# Stress singularity at the foot of a bevelled InGaAs mesa on GaAs

## Problem

A long InGaAs mesa stripe of height $h$ = 100 nm is coherently bonded to a semi-infinite GaAs substrate. Its flat sidewall meets the substrate at a sharp corner, the foot. The contact angle, measured through the film, is $\theta$ = 55°. All exposed surfaces are free of traction.

Model film and substrate as linear, isotropic continua at small strain, with identical elastic constants. The following values are assumed, and the stresses computed from them belong to this model.

| Assumed parameter | Value |
|---|---|
| Young's modulus $E$ | 90 GPa |
| Poisson's ratio $\nu$ | 0.3 |
| Stress-free strain $\varepsilon_m$ of the film relative to the substrate, equal in all directions | 0.005 |
| Hoop stress $\sigma_0$ on the corner's bisector, at $r_0$ = 5 nm from the foot | −0.7 GPa |

Tension is positive, and positive $\varepsilon_m$ means that the film has the larger lattice constant. For $r\le r_0$, represent the stress by those terms of its expansion about the foot that do not vanish as $r\to0$.

1. Find the mismatch stress and the load that it leaves on the sidewall.
2. Derive the singularity exponent. Evaluate it for the bevel and for a vertical wall.
3. Find the hoop stress on the bisector at $r_1$ = 2 nm.
4. Repeat part 3 for a mesa of the same shape enlarged to a height $h_2$ = 200 nm.

## Solution

### Coordinates

Put the origin at the foot, with $x$ along the interface into the mesa, $y$ upward and $z$ along the stripe. Around the foot the substrate fills an angle $\pi$ and the film an angle $\theta$. The solid is therefore a wedge of angle

$$A=\pi+\theta,\qquad 0<\theta<\pi .$$

Use polar coordinates $(r,\varphi)$, with $\varphi$ measured from the bisector of the wedge, and write $\beta=A/2$. The sidewall is at $\varphi=\beta$ and the bare substrate surface at $\varphi=-\beta$. The interface is at $\varphi=(\pi-\theta)/2>0$, so the bisector lies in the substrate. The hoop stress is $\sigma_{\varphi\varphi}$.

### Part 1. Replace the mismatch by a sidewall load

Start from a reference state in which the substrate is unstressed and the film has the elastic strain $-\varepsilon_m$ along $x$ and $z$, with $\sigma_{yy}=0$. Hooke's law gives $\sigma_{xx}=\sigma_{zz}=-\sigma_m$ in the film, where

$$\sigma_m=\frac{E\varepsilon_m}{1-\nu}=\frac{90\ \text{GPa}\times 0.005}{1-0.3}=0.643\ \text{GPa}.$$

This state satisfies the conditions at the interface and on the horizontal surfaces, but it leaves a traction on the sidewalls. To cancel it, add a plane-strain correction whose sidewall traction is that of a stress $\sigma_{xx}=+\sigma_m$. Resolved in polar components at $\varphi=\beta$, this load is

$$\sigma_{\varphi\varphi}=\sigma_m\sin^2\theta,\qquad \sigma_{r\varphi}=-\sigma_m\sin\theta\cos\theta . \tag{1}$$

The two values are 0.431 GPa and −0.302 GPa. Because the elastic constants match, the correction acts on a single homogeneous wedge. It consists of a particular solution for load (1) plus modes that leave both faces free.

### Part 2. Find the exponent

Without body forces, the stresses derive from an Airy function $\chi$ that satisfies $\nabla^4\chi=0$. Following the Williams expansion, take modes $\chi=r^{s+1}F(\varphi)$. Their stresses are

$$\sigma_{\varphi\varphi}=\frac{\partial^2\chi}{\partial r^2}=s(s+1)\,r^{s-1}F,$$

$$\sigma_{r\varphi}=-\frac{\partial}{\partial r}\left(\frac1r\frac{\partial\chi}{\partial\varphi}\right)=-s\,r^{s-1}F',$$

$$\sigma_{rr}=\frac1r\frac{\partial\chi}{\partial r}+\frac1{r^2}\frac{\partial^2\chi}{\partial\varphi^2}=r^{s-1}\left[(s+1)F+F''\right].$$

Every component varies as $r^{s-1}$. The strain energy near the foot is proportional to $\int |r^{s-1}|^2\,r\,dr$, and requiring it to be finite gives $\operatorname{Re}s>0$. A mode is singular if $\operatorname{Re}s<1$.

The biharmonic solutions symmetric about the bisector have

$$F=a\cos[(s+1)\varphi]+b\cos[(s-1)\varphi].$$

Free faces require $F(\beta)=F'(\beta)=0$:

$$\begin{pmatrix}\cos[(s+1)\beta]&\cos[(s-1)\beta]\\ (s+1)\sin[(s+1)\beta]&(s-1)\sin[(s-1)\beta]\end{pmatrix}\begin{pmatrix}a\\ b\end{pmatrix}=0 .$$

By the angle-addition formulas, the determinant is $-\sin(2s\beta)-s\sin(2\beta)$. A nonzero mode therefore needs

$$\boxed{\sin(sA)+s\sin A=0,\qquad A=\pi+\theta} \tag{2}$$

Equation (2) contains neither the elastic constants nor the mismatch nor the height. The contact angle alone sets the exponent.

**Locating the root.** Put $s=u+iv$ with $0<u\le1$, and use $\sin A=-\sin\theta$. The real and imaginary parts of (2) are

$$\sin(uA)\cosh(vA)=u\sin\theta,\qquad \cos(uA)\sinh(vA)=v\sin\theta .$$

Since $uA<2\pi$, the first equation requires $uA<\pi$. If $v\ne0$, the second requires $uA<\pi/2$. Then $\sin(uA)\ge 2uA/\pi>2u$, which contradicts the first. Any root in this strip is thus real and below $\pi/A$.

On $0\le s\le\pi/A$ the function $g(s)=\sin(sA)-s\sin\theta$ is concave, with $g(0)=0$ and $g(\pi/A)<0$. Also $g(1/2)=\cos(\theta/2)\,[1-\sin(\theta/2)]>0$. Hence there is a single singular symmetric mode, and its root lies in the bracket

$$\tfrac12<s<\frac{\pi}{A}<1 .$$

Replacing the cosines in $F$ by sines gives the antisymmetric modes, with $\sin(sA)-s\sin A=0$. The real part of this equation requires $\sin(uA)<0$, so $u>\pi/A$. The symmetric mode is therefore the leading one.

**Numbers.** For the bevel, $A$ = 4.102 rad and $\sin\theta$ = 0.8192. Solving (2) between $1/2$ and 0.7660 gives $s$ = 0.6330, so the leading stress varies as $r^{-0.3670}$.

For a vertical wall, $A=3\pi/2$ and (2) becomes $\sin(3\pi s/2)=s$. Its root is $s$ = 0.5445, and the leading stress varies as $r^{-0.4555}$.

The table adds three other angles. Its last column is the factor by which the singular term grows when $r$ falls tenfold.

| $\theta$ | $s$ | $s-1$ | $10^{1-s}$ |
|---|---|---|---|
| 15° | 0.8573 | -0.1427 | 1.39 |
| 30° | 0.7520 | -0.2480 | 1.77 |
| 55° | 0.6330 | -0.3670 | 2.33 |
| 75° | 0.5739 | -0.4261 | 2.67 |
| 90° | 0.5445 | -0.4555 | 2.85 |

The shallower walls in the table have the weaker singularities. By the bracket above, the singular mode exists at every angle $0<\theta<\pi$.

### Part 3. Evaluate the stress on the bisector

From here on, $s$ is the root for the bevel. Choosing $a=\cos[(s-1)\beta]$ and $b=-\cos[(s+1)\beta]$ gives $F(0)=2\sin(s\beta)\sin\beta>0$. The singular mode thus contributes to the hoop stress on the bisector, and we write that contribution as $Kr^{s-1}$.

Next, split load (1) into symmetric and antisymmetric parts. Antisymmetric fields have a hoop stress that is odd in $\varphi$ and vanishes on the bisector. The symmetric part puts half of load (1) on the sidewall and its mirror image on the bare substrate surface. It is carried by

$$\chi_0=\tfrac14\sigma_m r^2\,(1+\cos\theta\cos2\varphi),$$

whose stresses are

$$\sigma_{\varphi\varphi}=\tfrac12\sigma_m(1+\cos\theta\cos2\varphi),\qquad \sigma_{r\varphi}=\tfrac12\sigma_m\cos\theta\sin2\varphi .$$

At $\varphi=\beta$, where $\cos2\beta=-\cos\theta$ and $\sin2\beta=-\sin\theta$, these equal half of (1), as required.

The reference stress is zero in the substrate. All other symmetric modes have $\operatorname{Re}s>1$ and vanish at the foot. The terms to be kept on the bisector are therefore

$$\sigma_{\varphi\varphi}(r,0)=Kr^{s-1}+T,\qquad T=\sigma_m\cos^2\frac{\theta}{2}=0.506\ \text{GPa}. \tag{3}$$

The conditions on the two faces leave $K$ free, so we fix it from the assumed stress at $r_0$:

$$Kr_0^{\,s-1}=\sigma_0-T=−0.7\ \text{GPa}-0.506\ \text{GPa}=−1.206\ \text{GPa}.$$

At $r_1$ the singular term is larger by the factor $(r_0/r_1)^{1-s}$ = 1.400. Hence

$$\sigma_{\varphi\varphi}(r_1,0)=−1.688\ \text{GPa}+0.506\ \text{GPa}=−1.18\ \text{GPa},$$

which is compressive.

The logarithmic slope of the total stress between the two points is

$$\frac{\ln[\sigma_{\varphi\varphi}(r_1,0)/\sigma_0]}{\ln(r_1/r_0)}=−0.572.$$

This is steeper than $-1/2$, although $s-1>-1/2$ at every contact angle. The difference arises because $T$ opposes the singular term. To recover $s-1$ = −0.367 from the two stresses, subtract $T$ before taking the slope.

### Part 4. Enlarge the mesa

The correction is linear in $\sigma_m$, and at fixed shape $h$ is the single length in the problem. Since $K$ has the dimension of stress times length to the power $1-s$,

$$K=-k\,\sigma_m h^{1-s},$$

where $k$ is a pure number shared by all mesas of that shape. The data of part 3 give

$$k=\frac{T-\sigma_0}{\sigma_m}\left(\frac{r_0}{h}\right)^{1-s}=0.625.$$

Equation (3) then reads

$$\sigma_{\varphi\varphi}(r,0)=\sigma_m\left[\cos^2\frac{\theta}{2}-k\left(\frac hr\right)^{1-s}\right].$$

Enlarging the mesa to $h_2$ leaves $s$ and $T$ unchanged and multiplies the singular term by $(h_2/h)^{1-s}$ = 1.290. At $r_1$ = 2 nm the model's hoop stress becomes

$$\sigma_{\varphi\varphi}(r_1,0)=−2.177\ \text{GPa}+0.506\ \text{GPa}=−1.67\ \text{GPa}.$$

How closely does the singular term alone describe the stress near the foot? The plot compares it with the total compressive hoop stress on the bisector, on logarithmic axes, for $\theta$ = 55° and the heights $h$ = 100 nm and $h_2$ = 200 nm. The singular terms are parallel lines of slope −0.367, a factor 1.29 apart, while the tensile constant $T$ = 0.506 GPa makes each total lower and steeper than its line, most of all far from the foot and in the smaller mesa.

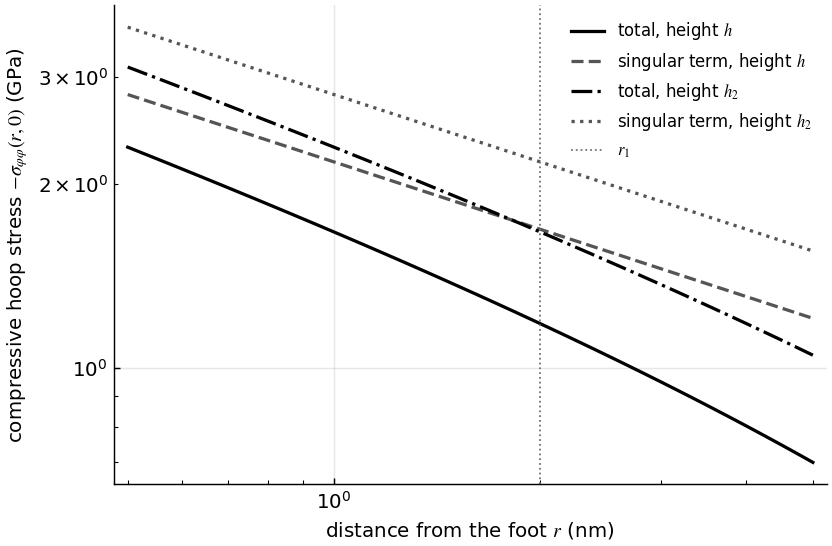

